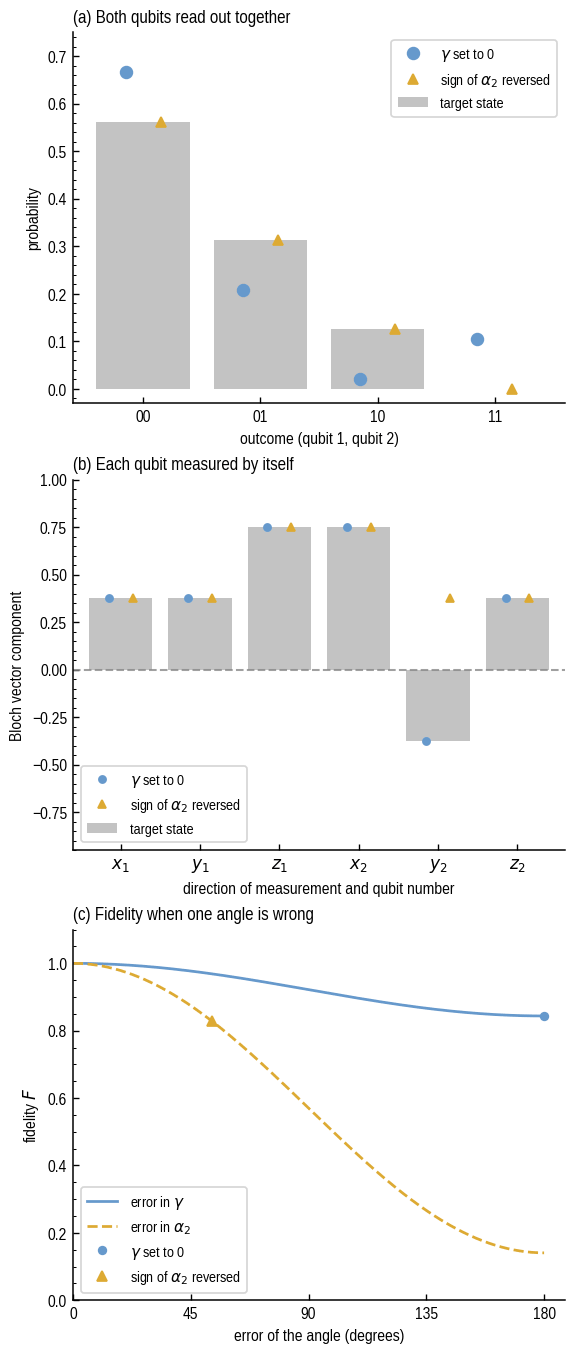

Yes, you can get the worst-case cost of a wrong $\gamma$ from single-qubit data, even though those data can't detect the error. In (b), the blue dots sit on all six grey bars. Square the three bars of either qubit and add them:

$$0.375^2+0.375^2+0.75^2\approx0.84.$$

Now look at the right-hand end of the solid curve in (c).

The match is exact for this ideal, pure two-qubit state. Here $\gamma$ sets the relative phase of the two Schmidt terms, with weights $p$ and $1-p$ ($p>1/2$). A 180° error flips one sign, so the overlap with the target is $p-(1-p)=2p-1$. That is also the length of each qubit's Bloch vector, and fidelity is its square.

The dashed curve has a similar shortcut. A 180° error in $\alpha_2$, the final $z$ rotation of qubit 2, amounts to an extra Pauli $Z$, so the overlap is $\langle Z_2\rangle$. Square the $z_2$ bar to get that curve's endpoint.

For your decision: if you can afford to lose 0.16 in fidelity, $\gamma$ alone can't sink you. If you can't, read both qubits together and watch the outcome in (a) that has no grey bar. With real noise, mixedness also shortens the Bloch vectors, so don't carry this bound over unchanged.